# What an ablation threshold determines

## The readings

**Student:** The exercise gives threshold fluences for a titanium target under laser pulses at 355 nm. It asks for the absorptance, the thermal effusivity and the temperature rise at threshold. I doubt that thresholds can fix three parameters.

**Lecturer:** We will prove that they cannot, which is why there are three kinds of reading. All are made for the exercise and rounded as data are, so what we infer belongs to a model target and is no measured property of titanium. The working pulse length is $\tau_0$ = 5 ns, and the threshold series extends two doublings to either side of it.

| Pulse length $\tau_i$ (ns) | Threshold fluence $F_i$ (J/cm²) |
|---|---|
| 1.25 | 0.155 |
| 2.5 | 0.208 |
| 5 | 0.305 |
| 10 | 0.415 |
| 20 | 0.607 |

The second kind is a pyrometer shot below threshold: a pulse of length $\tau_0$ and fluence $F_p$ = 0.100 J/cm² raises the surface temperature by at most $\theta_p$ = 1030 K, the peak reading. The third is the reflectance, $R$ = 0.50.

**Student:** Without errors I can't judge any fit to those numbers.

**Lecturer:** Take four independent sources of error, each with zero mean and a stated standard deviation. We propagate them to first order, where an error in a logarithm is a relative error. Each threshold scatters independently by $\sigma$ = 3 %. The pyrometer reading has $\sigma_p$ = 4 %, which includes the fluence scatter of that shot. The fluence meter has a calibration error $\sigma_c$ = 5 %, which multiplies every fluence reading, $F_p$ included, by the same factor. The reflectance has the absolute error $\sigma_R$ = 0.02. The pulse lengths are taken as free of error.

## The forward model

**Student:** What does "threshold" mean in the model? Ablation removes material, and a temperature does not.

**Lecturer:** We define it as the incident fluence at which the peak surface temperature rise reaches a value $\Delta T$, the same for all pulse lengths. That value is one of the unknowns. The target is a half-space, with depth $x\ge0$, initially at uniform temperature and uniformly illuminated. Its conductivity $k$, its heat capacity per volume $C=\rho c$ (density times specific heat) and its absorptance $A=1-R$ are constant. There is no latent heat, no motion of material and no heat loss through the surface. The intensity $I$ is constant for a time $\tau$, so the fluence is $F=I\tau$, and the light is absorbed at the surface. The temperature rise $\theta(x,t)$ then obeys

$$C\,\frac{\partial\theta}{\partial t}=k\,\frac{\partial^2\theta}{\partial x^2},\qquad -k\,\frac{\partial\theta}{\partial x}\bigg|_{x=0}=AI\quad(0<t<\tau),$$

with zero surface flux afterwards.

**Student:** Then I would expect a fixed fluence. A given temperature needs a given energy.

**Lecturer:** It needs a given energy per volume, and the heated depth grows with time. Define the diffusivity $D=k/C$ and the effusivity $\varepsilon=\sqrt{kC}$. An energy $Q$ per area, placed on the surface at one instant, produces after a time $s$ the rise

$$\theta(x,s)=\frac{Q}{\varepsilon\sqrt{\pi s}}\exp\!\left(-\frac{x^2}{4Ds}\right).$$

This solves the heat equation, has zero gradient at $x=0$, and satisfies $\int_0^\infty C\theta\,dx=Q$. The pulse is a sequence of such deposits, each with $Q=AI\,ds$. At its end the surface has risen by

$$\theta(0,\tau)=\int_0^\tau\frac{AI\,ds}{\varepsilon\sqrt{\pi s}}=\frac{2AI\sqrt{\tau}}{\varepsilon\sqrt{\pi}}=\frac{2AF}{\varepsilon\sqrt{\pi\tau}}.\tag{1}$$

This is the peak, because the surface rise grows as $\sqrt t$ during the pulse and falls as $\sqrt t-\sqrt{t-\tau}$ after it. Setting it equal to $\Delta T$ gives

$$F_{\rm th}=\frac{\Delta T}{2(1-R)}\sqrt{\pi k\rho c\,\tau}=\frac{\Delta T\,\varepsilon}{2A}\sqrt{\pi\tau}.\tag{2}$$

A pulse four times as long spreads its heat twice as deep and needs twice the fluence.

## Testing the exponent

**Student:** If I fit a square root, I get a square root. The data should be allowed to disagree.

**Lecturer:** Then leave the exponent $n$ free and fit $F=F_0(\tau/\tau_0)^n$. With fluences in J/cm², put $y_i=\ln F_i$ and $\xi_i=\ln(\tau_i/\tau_0)$. The $y_i$ have equal scatter, so we minimise $\sum_i(y_i-\ln F_0-n\xi_i)^2$. Our pulse lengths give $\sum_i\xi_i=0$, and the two normal equations separate:

$$\ln F_0=\frac15\sum_i y_i,\qquad n=\frac{\sum_i\xi_iy_i}{\sum_i\xi_i^2}.\tag{3}$$

Both are linear in the $y_i$, so their variances from scatter are $\sigma^2$ times the sum of the squared coefficients:

$$\operatorname{var}(\ln F_0)=\frac{\sigma^2}{5},\qquad \operatorname{var}(n)=\frac{\sigma^2}{\sum_i\xi_i^2}.$$

The calibration error adds one constant to every $y_i$. It passes in full into $\ln F_0$ and drops out of $n$, again because $\sum_i\xi_i=0$.

With $\sum_i\xi_i^2$ = 4.80, the result is $n$ = 0.494 ± 0.014, within one standard error of $1/2$. The threshold at 5 ns is $F_0$ = 0.301 J/cm², with an error of 1.3 % from scatter. Fixing $n=1/2$ leaves $F_0$ unchanged, and the squared residuals divided by $\sigma^2$ then sum to $\chi^2$ = 2.5, below the expected value of 4 for five points and one fitted parameter.

**Student:** So the exponent confirms the model, including the omission of latent heat.

**Lecturer:** That does not follow. Let the enthalpy per volume be any increasing function $H(\theta)$, with a latent heat as a steep rise in it, and let $k$ and $A$ depend on $\theta$:

$$\frac{\partial H(\theta)}{\partial t}=\frac{\partial}{\partial x}\left[k(\theta)\frac{\partial\theta}{\partial x}\right],\qquad -k(\theta)\frac{\partial\theta}{\partial x}\bigg|_{x=0}=A(\theta)\,I.$$

If $\theta(x,t)$ is a solution, consider $\theta(x/\lambda,t/\lambda^2)$ for any $\lambda>0$. Both sides of the heat equation gain a factor $\lambda^{-2}$, and the surface flux gains $\lambda^{-1}$. The new function is therefore a solution for intensity $I/\lambda$ and duration $\lambda^2\tau$. It has the same peak temperature and $\lambda$ times the fluence, so $F_{\rm th}\propto\sqrt\tau$ holds here too. The exponent cannot test for constant coefficients or for latent heat. Those remain premises, and the prefactor in (2) rests on them.

## The inversion

**Student:** Even with those premises, (2) contains the three unknowns in the single combination $\Delta T\varepsilon/A$. I can double $\Delta T$ and halve $\varepsilon$ without changing any threshold.

**Lecturer:** That is the proof that thresholds are not enough, however many pulse lengths you use. The other two readings remove the ambiguity. The reflectance gives $A$. The pyrometer shot gives $A/\varepsilon$ through (1). Since (1) is proportional to the fluence, scaling that shot up to $F_0$ gives $\Delta T$:

$$A=1-R,\qquad \varepsilon=\frac{2AF_p}{\theta_p\sqrt{\pi\tau_0}},\qquad \Delta T=\theta_p\,\frac{F_0}{F_p}.\tag{4}$$

The model target has $A$ = 0.50, $\varepsilon$ = 7750 $\mathrm{J\,m^{-2}\,K^{-1}\,s^{-1/2}}$ and $\Delta T$ = 3100 K.

**Student:** I wanted a conductivity.

**Lecturer:** The surface temperature contains $k$ and $C$ through their product, so these readings cannot separate them. With an assumed model value $C$ = 3 J/(cm³ K), the model's conductivity is $k=\varepsilon^2/C$ = 20.0 W/(m K). The diffusion length $\sqrt{D\tau_0}$ is then 183 nm.

## How the errors carry through

**Student:** Every fluence is uncertain by 5 % from calibration. Surely no result can be better than that.

**Lecturer:** Follow each error with its sign. Let $a$ be the error of $\ln F_0$ from scatter, $b$ the error of $\ln\theta_p$, $\eta$ the logarithmic calibration error and $r$ the error of $R$. Then $\delta\ln F_0=a+\eta$ and $\delta\ln F_p=\eta$. Taking logarithms of (4) and differentiating gives

$$\delta\ln A=-\frac rA,\qquad \delta\ln\varepsilon=\eta-b-\frac rA,\qquad \delta\ln\Delta T=a+b.\tag{5}$$

The calibration cancels from $\Delta T$, which contains a ratio of two readings of the same meter, and the reflectance never enters it. The four sources are independent, so their variances add:

$$\left(\frac{\sigma_{\Delta T}}{\Delta T}\right)^2=\frac{\sigma^2}{5}+\sigma_p^2,\qquad \left(\frac{\sigma_\varepsilon}{\varepsilon}\right)^2=\sigma_c^2+\sigma_p^2+\frac{\sigma_R^2}{A^2}.$$

The error of $\Delta T$ is 4.2 %, or 130 K, which is smaller in relative terms than the calibration error. The error of $\varepsilon$ is 7.5 %, and that of $A$ is 4.0 %. At the assumed $C$, the conductivity has twice the relative error of $\varepsilon$, namely 15 %.

More threshold shots would reduce the term $\sigma^2/5$, but they could not bring the error of $\Delta T$ below the pyrometer's 4 %.

**Student:** Something is wrong. If I put the three parameters back into (2) and add their relative errors in quadrature, I get 9.5 % for the threshold. That is worse than the data I started from.

**Lecturer:** Adding in quadrature requires uncorrelated errors, and (5) shows that yours are correlated. A pyrometer that reads high raises $\Delta T$ and lowers $\varepsilon$. The covariance of their logarithms is $-\sigma_p^2$, a correlation coefficient of -0.50. Likewise $A$ and $\varepsilon$ share $r$. Combine the errors before squaring:

$$\delta\ln F_{\rm th}=\delta\ln\Delta T+\delta\ln\varepsilon-\delta\ln A=a+\eta.$$

The pyrometer and the reflectance both cancel. The predicted threshold has the relative error $\sqrt{\sigma^2/5+\sigma_c^2}$, which is 5.2 %.

## An error in the model itself

**Student:** All of that assumes absorption at the surface. If the light penetrates, there is a fixed length in the problem and your scaling argument no longer applies.

**Lecturer:** We can calculate the resulting bias. Keep the constant coefficients and distribute the absorbed power over depth $x'$ with the weight $e^{-x'/\ell}/\ell$. A deposit $Q$ at depth $x'$, together with its mirror image at $-x'$ to keep the surface flux zero, raises the surface temperature by $Q\exp(-x'^2/4Ds)/(\varepsilon\sqrt{\pi s})$. With $w=\sqrt{Ds}/\ell$, the depth average of the exponential is

$$\int_0^\infty e^{-x'/\ell}\,e^{-x'^2/4Ds}\,\frac{dx'}{\ell}=\sqrt\pi\,w\,e^{w^2}\operatorname{erfc}w.$$

Now integrate over the pulse, using $ds=2\ell^2w\,dw/D$ and $z=\sqrt{D\tau}/\ell$:

$$\theta(0,\tau)=\frac{AI\ell}{k}\int_0^z2w\,e^{w^2}\operatorname{erfc}w\,dw=\frac{AI\ell}{k}\left(e^{z^2}\operatorname{erfc}z-1+\frac{2z}{\sqrt\pi}\right).$$

The last term reproduces (1). The peak rise is therefore that of (1) multiplied by

$$g(z)=1-\frac{\sqrt\pi}{2z}\left(1-e^{z^2}\operatorname{erfc}z\right),\tag{6}$$

and the threshold is that of (2) divided by $g$. Since $g\to1$ for $z\to\infty$, the square-root law is the limit $\sqrt{D\tau}\gg\ell$.

**Student:** How far off would we be if we ignored the penetration?

**Lecturer:** Take a model target with the parameters just inferred and an assumed absorption depth $\ell$ = 10 nm. Then $g$ is 0.909 for the shortest pulse, $g_0$ = 0.953 at $\tau_0$, and 0.976 for the longest. Let this target supply readings free of noise, and analyse them with (3) and (4). Each $y_i$ is raised by $-\ln g_i$, and $\theta_p$ is multiplied by $g_0$. The apparent values are

$$n_{\rm app}=\frac12-\frac{\sum_i\xi_i\ln g_i}{\sum_i\xi_i^2},\qquad \frac{\varepsilon_{\rm app}}{\varepsilon}=\frac1{g_0},\qquad \frac{\Delta T_{\rm app}}{\Delta T}=\frac{g_0}{\left(\prod_i g_i\right)^{1/5}}.$$

The exponent comes out as 0.475. The effusivity is too high by 4.9 %, and $\Delta T$ is too high by 0.58 %. The bias in $\Delta T$ is the smaller one because $g_0$ is divided by the geometric mean of values that lie on both sides of it.

**Student:** Our fitted exponent lies between that value and $1/2$. Can the fit tell the two targets apart?

**Lecturer:** Not at the level of two standard errors, since 0.494 is within that distance of both. For the assumed $C$ and $\ell$, however, each of the two biases is smaller than the standard error of the parameter it affects. The temperature rise at threshold is the better determined of the two parameters: it is free of the calibration and the reflectance, and its largest source of error is the pyrometer.

At which pulse lengths would the penetration show? The plot compares the five readings with the square-root law (2) and with that law divided by $g$, both for the inferred parameters, with the assumed $C$ = 3 J/(cm³ K) and $\ell$ = 10 nm. Over the range of the readings the curves are nearly parallel, with penetration raising the threshold by 10 % at 1.25 ns and by 2.4 % at 20 ns; their slopes differ clearly only for much shorter pulses, where $\sqrt{D\tau}$ falls towards $\ell$.

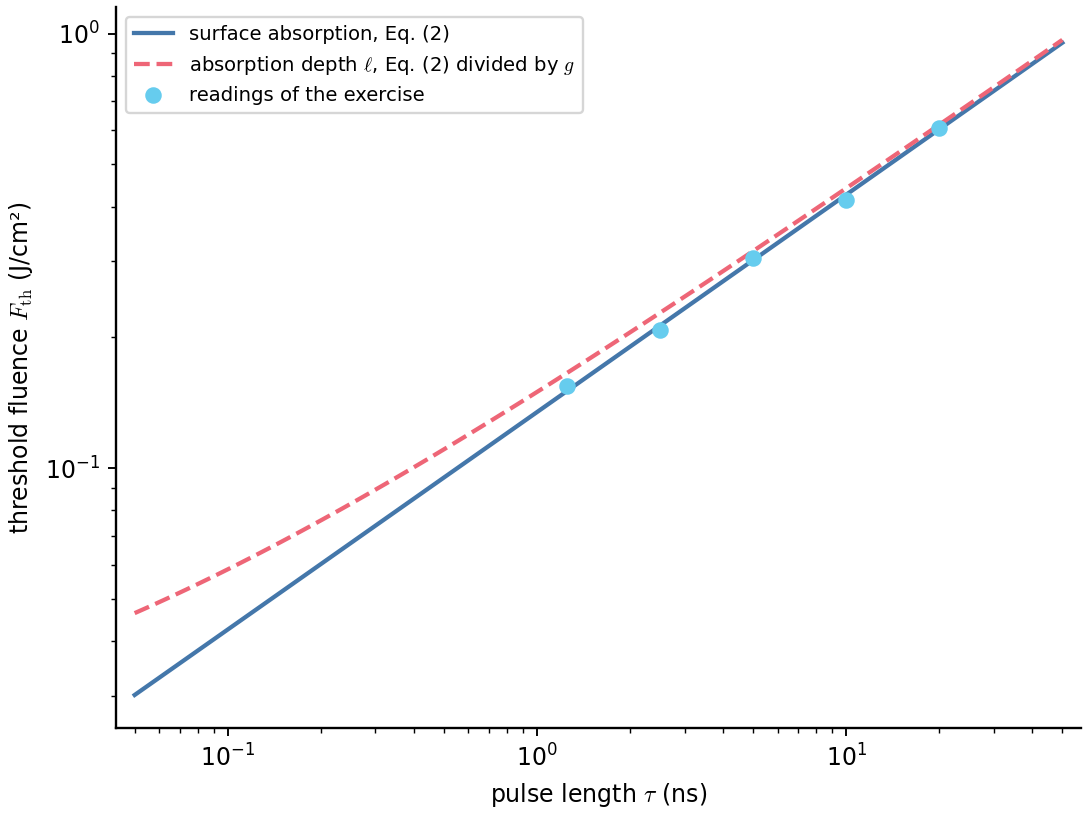

